# NbSe₂ from Nb₂O₅ with NaCl at low pressure: what raises or lowers the gain from the salt?

## Question

I am modelling the low-pressure growth of NbSe₂ from a Nb₂O₅ source with added NaCl. In my model the niobium precursor diffuses across a boundary layer of thickness $d$ with diffusion coefficient $D$, and then reacts on the substrate with a first-order rate constant $k$. The salt multiplies $k$ by a factor $S$. My reference conditions are a temperature of 1050 K and a total pressure of 1 kPa. For these I assume $k$ = 20 cm/s without salt, $D$ = 50 cm²/s and $S$ = 10.

By the gain I mean the growth rate with salt divided by the growth rate without salt under the same conditions. Does it go up or down, and by how much, if I

1. add enough salt to double $S$,
2. halve the pressure,
3. double the carrier gas flow,
4. look twice as far downstream on the substrate,
5. raise the temperature by 50 K?

And can enough salt give me any gain I like?

## Answer

The salt speeds up one of two steps in series, and the other step sets a ceiling. With the salt-free Damköhler number $\mathrm{Da}=kd/D$, the gain is

$$G=\frac{S\,(1+\mathrm{Da})}{1+S\,\mathrm{Da}}<1+\frac{1}{\mathrm{Da}} .$$

In your model the gain rises with more salt, with lower pressure and with more flow at fixed pressure. It falls downstream. With the Arrhenius law, barrier and fixed barrier lowering by the salt assumed in section 5, it also falls on heating. I derive the formula first, then reason out each response, and then calculate it.

### Premises

- One dilute gas species carries the niobium, one atom per molecule. Its number density at the outer edge of the boundary layer is $C_g$.
- The layer is steady and isothermal. The precursor crosses it by diffusion normal to the substrate and does not react on the way.
- The surface reaction is irreversible and first order in the precursor density $C_s$ at the surface. Selenium is in excess, and $k$ does not depend on its supply, on coverage, pressure, flow or position.
- The salt multiplies $k$ by $S>1$ and leaves $C_g$, $D$ and $d$ unchanged. The factor $S$ depends on salt dose and temperature, and not on pressure, flow or position.
- $C_g$ keeps its value in every change unless I say otherwise.

All kinetic and transport parameters are assumed, so the numbers below belong to this model reactor and are not measured properties of NbSe₂ growth.

### The gain and its ceiling

Steady diffusion without reaction gives a linear density profile across the layer. With the transport coefficient $h=D/d$, the flux arriving at the surface is $h(C_g-C_s)$, and it equals the flux consumed, $kC_s$. Eliminating $C_s$ gives the salt-free flux

$$J_0=\frac{C_g}{1/k+1/h}=\frac{kC_g}{1+\mathrm{Da}},\qquad \mathrm{Da}=\frac{k}{h}.$$

The two resistances $1/k$ and $1/h$ add. The growth rate is proportional to this flux: a layer with $N_s$ niobium atoms per unit area takes the time $N_s/J_0$. With salt, $k$ becomes $Sk$, so

$$J_S=\frac{SkC_g}{1+S\,\mathrm{Da}},\qquad G=\frac{J_S}{J_0}=\frac{S\,(1+\mathrm{Da})}{1+S\,\mathrm{Da}}. \tag{1}$$

Define the share of the total resistance that lies in the gas, without and with salt:

$$\theta_0=\frac{\mathrm{Da}}{1+\mathrm{Da}},\qquad \theta_S=\frac{S\,\mathrm{Da}}{1+S\,\mathrm{Da}} .$$

Each share also equals the fractional depletion $1-C_s/C_g$ at the surface. Hence $J_0=\theta_0hC_g$ and $J_S=\theta_ShC_g$, which gives $G=\theta_S/\theta_0$. The salt raises the flux by depleting the surface further and so steepening the density gradient. Since $C_s$ stays positive, $\theta_S<1$, and

$$G<G_{\max}=\frac{1}{\theta_0}=1+\frac{1}{\mathrm{Da}} . \tag{2}$$

The gain approaches $G_{\max}$ as $S\to\infty$. It also stays below $S$, because $S-G=S(S-1)\,\mathrm{Da}/(1+S\,\mathrm{Da})$ is positive. This answers your last question: under these premises the salt-free process fixes the ceiling before any salt is added.

The gain $G$ from (1) is plotted against $\mathrm{Da}$ for fixed $S$ = 10, 20 and 100, together with the ceiling (2) and a mark at the reference value $\mathrm{Da}$ = 0.200 found below. At small $\mathrm{Da}$ the curves lie far apart, so more salt raises the gain considerably. Once $S\,\mathrm{Da}$ is much larger than one, they merge with the ceiling, which itself falls towards one as $\mathrm{Da}$ grows.

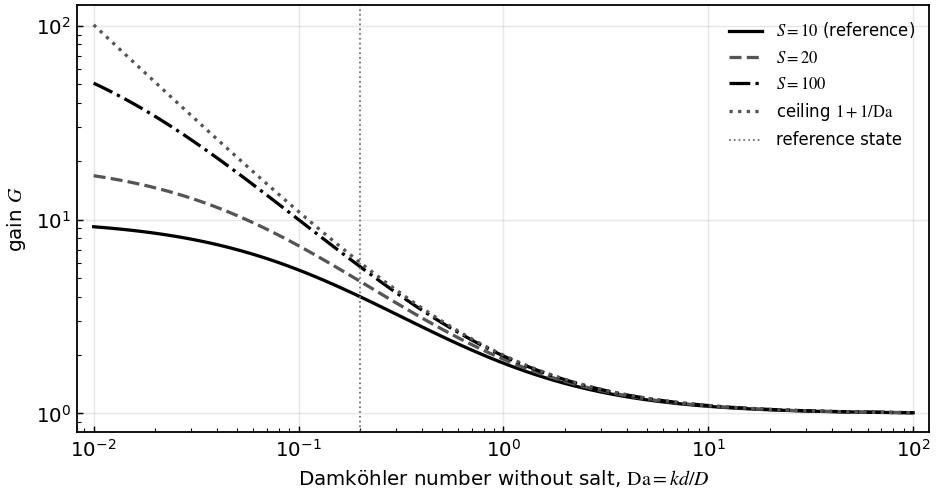

### One rule for all five changes

Every change reaches $G$ through $S$ or through $\mathrm{Da}$. Taking the logarithmic differential of (1) gives

$$\mathrm{d}\ln G=(1-\theta_S)\,\mathrm{d}\ln S-(\theta_S-\theta_0)\,\mathrm{d}\ln\mathrm{Da}. \tag{3}$$

Both brackets are positive for $S>1$. A larger $S$ therefore raises the gain, and a larger $\mathrm{Da}$ lowers it. The second bracket can be written as

$$\theta_S-\theta_0=\frac{S-1}{1+S+S\,\mathrm{Da}+1/\mathrm{Da}} .$$

Its denominator is smallest at $\mathrm{Da}=1/\sqrt S$, where the bracket reaches $(\sqrt S-1)/(\sqrt S+1)$. This is less than one, so the gain responds less than proportionally to $\mathrm{Da}$.

To connect $\mathrm{Da}$ with the reactor settings I add three premises. The gas is ideal and flows through a tube of fixed cross-section, so its speed is $u\propto QT/p$ at molar flow $Q$, temperature $T$ and pressure $p$. The diffusion coefficient follows the kinetic theory of dilute hard spheres, $D\propto T^{3/2}/p$. The layer thickness at a distance $x$ from the leading edge of the substrate is the diffusion length for the passage time $x/u$, that is $d=\sqrt{Dx/u}$. Then

$$h=\sqrt{\frac{Du}{x}}\propto\frac{T^{5/4}Q^{1/2}}{p\,x^{1/2}},\qquad \mathrm{Da}\propto\frac{k\,p\,x^{1/2}}{T^{5/4}Q^{1/2}} . \tag{4}$$

### The reference state

I assume $u$ = 400 cm/s and $x$ = 2 cm. With your values, $d$ = 0.500 cm, $h$ = 100 cm/s and $\mathrm{Da}$ = 0.200. The gain is 4 and the ceiling is 6.

The salt moves the gas share of the resistance from $\theta_0$ = 0.167 to $\theta_S$ = 0.667. The larger resistance is thus at the surface without salt and in the gas with salt. For an assumed $C_g$ = 1.0 × 10¹¹ cm⁻³ and an assumed $N_s$ = 1.0 × 10¹⁵ cm⁻², the time for one layer falls from 600 s to 150 s.

The two slopes in (3) are $1-\theta_S$ = 0.333 and $\theta_S-\theta_0$ = 0.500. For each change I first estimate the new gain by holding its logarithmic slope at the reference value. I then calculate it from (1) and (4).

### 1. Doubling $S$

**Reasoning.** More salt shortens the surface step, so the gain rises. That step now holds the smaller part of the resistance, so the rise is far less than a factor of two. The slope 0.333 gives an estimated gain of 5.04. This estimate must be too high, because $1-\theta_S$ shrinks as $S$ grows.

**Calculation.** The gain becomes 4.80, a rise of 20.0 %. The ceiling does not move, since $\mathrm{Da}$ is defined without salt. An unlimited increase of $S$ would add 50.0 % to the reference gain.

Because $G/G_{\max}=\theta_S$, reaching a fraction $f$ of the ceiling requires

$$S=\frac{f}{(1-f)\,\mathrm{Da}} .$$

For $f$ = 0.9 this is $S$ = 45.

### 2. Halving the pressure at fixed molar flow

**Reasoning.** Both $D$ and $u$ double, so $d=\sqrt{Dx/u}$ stays the same and $h$ doubles. This halves $\mathrm{Da}$. The salted process has more of its resistance in the gas, so it benefits more than the salt-free one, and the gain rises. The estimate from (3) is 5.66.

**Calculation.** The gain becomes 5.50, a rise of 37.5 %, and the ceiling rises to 11. In this reference state, halving the pressure does more for the gain than doubling $S$. In the opposite direction, a pressure of 100 kPa gives $\mathrm{Da}$ = 20. The same salt then yields a gain of 1.045, under a ceiling of 1.050.

The response of the rate itself depends on what the source holds fixed. At fixed $C_g$, the slope is $\partial\ln J_S/\partial\ln p=-\theta_S$, and halving the pressure multiplies the salted rate by 1.50. At fixed precursor mole fraction, $C_g\propto p$ and the slope is $1-\theta_S$. The salted rate is then multiplied by 0.750, so it falls. The gain is the same in both cases, because $C_g$ cancels in (1).

### 3. Doubling the carrier flow

**Reasoning.** At fixed pressure, faster gas thins the layer while $D$ stays the same. By (4), $\mathrm{Da}$ falls by a factor $\sqrt2$. The gain rises, with half the logarithmic step of $\mathrm{Da}$ found for halving the pressure. The estimate is 4.76.

**Calculation.** The gain becomes 4.73, a rise of 18.2 %. It takes a fourfold flow to match a halving of the pressure.

The sign reverses if the pump holds the volume flow fixed, so that the pressure rises in proportion to $Q$. Then (4) gives $\mathrm{Da}\propto Q^{1/2}$, because the gas speed is unchanged and diffusion is slower. Doubling the flow in this way gives an estimate of 3.36 and a calculated gain of 3.35, a fall of 16.2 %.

### 4. Going twice as far downstream

**Reasoning.** The layer thickens as $\sqrt x$, so $\mathrm{Da}$ rises by $\sqrt2$ and the gain falls. The estimate is 3.36. The two rates fall along the substrate with the slopes

$$\frac{\partial\ln J_0}{\partial\ln x}=-\frac{\theta_0}{2},\qquad \frac{\partial\ln J_S}{\partial\ln x}=-\frac{\theta_S}{2}.$$

The ratio of these slopes is $\theta_S/\theta_0=G$. The salt therefore multiplies the relative thickness gradient of the film by the same factor by which it multiplies the local growth rate.

**Calculation.** The gain becomes 3.35. Between $x$ and $2x$ the salt-free rate drops by 6.5 %, while the salted rate drops by 21.6 %. In this model the faster film is the less uniform one.

### 5. Raising the temperature

Take the Arrhenius form $k\propto\exp(-E/k_BT)$ with a constant prefactor and an assumed barrier $E$ = 1.5 eV, where $k_B$ is the Boltzmann constant. Assume that the salt lowers the barrier by a fixed $\Delta E$ and leaves the prefactor alone. Then $S=\exp(\Delta E/k_BT)$, and your value of $S$ corresponds to $\Delta E$ = 0.208 eV.

**Reasoning.** Heating acts in two ways. It lowers $S$, with $\partial\ln S/\partial\ln T=-\ln S$. It also changes $\mathrm{Da}$, with $\partial\ln\mathrm{Da}/\partial\ln T=E/k_BT-5/4$. Inserting both in (3) gives

$$\frac{\partial\ln G}{\partial\ln T}=-(1-\theta_S)\ln S-(\theta_S-\theta_0)\left(\frac{E}{k_BT}-\frac54\right). \tag{5}$$

Both terms are negative when $E/k_BT>5/4$, and here $E/k_BT$ = 16.6. The first term is −0.768 and the second is −7.66, so the larger effect is that the surface reaction outruns the transport. The total slope of −8.43 gives an estimated gain of 2.70 at 1100 K.

**Calculation.** The rate constant $k$ grows by a factor 2.12 and $h$ by a factor 1.06. Thus $\mathrm{Da}$ becomes 0.401, while $S$ falls to 9.01. The gain becomes 2.74, a fall of 31.6 %. Both films nevertheless grow faster: the salt-free rate is multiplied by 1.82 and the salted rate by 1.24.

### The changes side by side

The last two columns give each rate relative to its own reference value, at fixed $C_g$.

| Change | $\mathrm{Da}$ | Ceiling | Estimated $G$ | Calculated $G$ | Salt-free rate | Salted rate |
|---|---|---|---|---|---|---|
| Reference | 0.200 | 6 | – | 4 | 1 | 1 |
| $S$ doubled | 0.200 | 6 | 5.04 | 4.80 | 1 | 1.20 |
| $p$ halved | 0.100 | 11 | 5.66 | 5.50 | 1.09 | 1.50 |
| $Q$ doubled, $p$ fixed | 0.141 | 8.07 | 4.76 | 4.73 | 1.05 | 1.24 |
| $Q$ and $p$ doubled | 0.283 | 4.54 | 3.36 | 3.35 | 0.935 | 0.784 |
| $x$ doubled | 0.283 | 4.54 | 3.36 | 3.35 | 0.935 | 0.784 |
| $T$ up by 50 K | 0.401 | 3.49 | 2.70 | 2.74 | 1.82 | 1.24 |

The estimates give the right sign of the change in every row, and they differ from the calculated gains by no more than 5.0 %.

### If a gain exceeds the ceiling

The ceiling can be found from two salt-free runs. Let $r$ be the rate at pressure $p$ divided by the rate at $2p$, with $Q$, $T$, $x$ and $C_g$ fixed. Doubling the pressure doubles $\mathrm{Da}$, so

$$r=\frac{1+2\,\mathrm{Da}}{1+\mathrm{Da}},\qquad G_{\max}=\frac{1}{r-1},$$

where $\mathrm{Da}$ and $G_{\max}$ refer to the pressure $p$, and $1<r<2$.

Now relax one premise and let the salt also act at the Nb₂O₅ source, multiplying $C_g$ by a factor $B$ while $h$ stays the same. The flux is linear in $C_g$, so the total gain is $G_{\mathrm{tot}}=BG$. The bound (2) then requires

$$B>(r-1)\,G_{\mathrm{tot}} .$$

Take as made-up readings from a second reactor $r$ = 1.25 and $G_{\mathrm{tot}}$ = 10. The ceiling for surface kinetics is then 4. No value of $S$ accounts for these readings by itself, and within the model the salt must have raised the niobium supply by a factor of more than 2.50.